# Which gas keeps the alloy bright at 1100 K?

You took the rising curves in (b) to mean that a hotter furnace makes the gas wetter, so you chose gas B and a modest 1100 K. But the curves show how much water the metal can *tolerate* in otherwise pure hydrogen. The water you actually supply is a dotted horizontal line. Where that line lies below the curve for your metal, oxide 1 is reduced; where it lies above, the oxide can form.

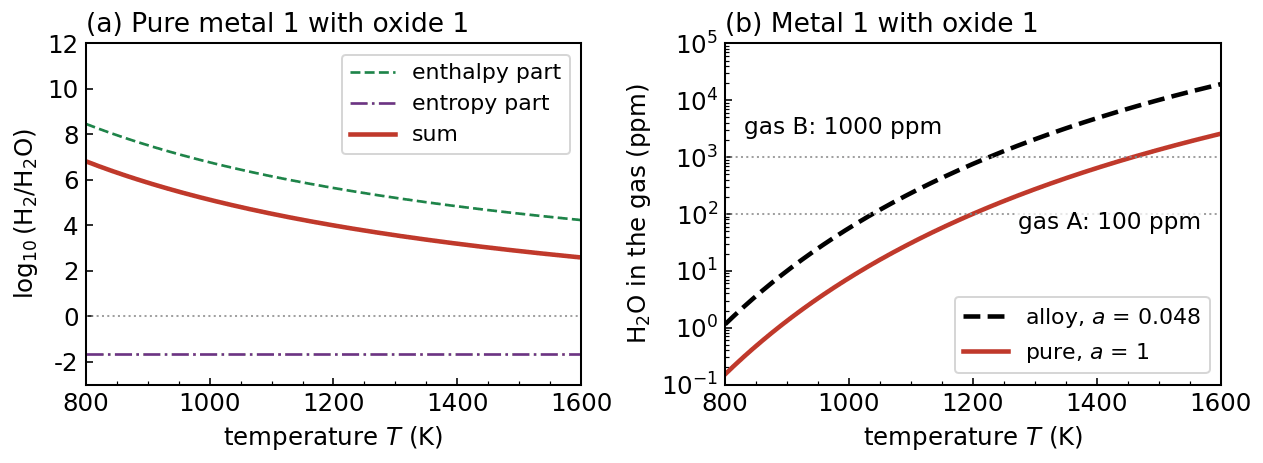

## Why heat helps

Oxidation by steam releases heat, so a higher temperature favours the reverse reaction. In (a), the green enthalpy part shrinks on heating while the entropy part stays flat. The red sum, the H₂/H₂O ratio needed to protect the pure metal, therefore falls: less hydrogen per water molecule will do.

## Choosing the setting

Go up from 1100 K in (b) to the black dashed curve. It passes *between* the dotted lines, which settles the choice: **use gas A**, hydrogen with 100 ppm water. The alloy tolerates roughly twice that. Diluting the hydrogen with nitrogen would lower the limit in proportion.

If you only have gas B, you must run hotter. Follow its dotted line to the dashed curve; the crossing is your minimum temperature, before any safety margin.

Two practical points:

- **Don't test the setting with a piece of pure metal 1.** At 1100 K the red curve is below even gas A, so the pure piece can oxidise while the alloy stays clean. In the alloy, the metal's activity $a$ (its effective concentration, 1 when pure) is only 0.048, so it is less ready to react.
- **Cool quickly.** Follow the dashed curve left from 1100 K. It meets the gas A line less than 100 K lower, and beyond that point oxide is favoured again.

These are calculated equilibrium limits for a model metal and oxide, with data close to those of chromium and Cr₂O₃. They tell you whether oxide can form, but not how fast, so the figure can't give you a safe cooling rate.

The calculation behind this took 0.03 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
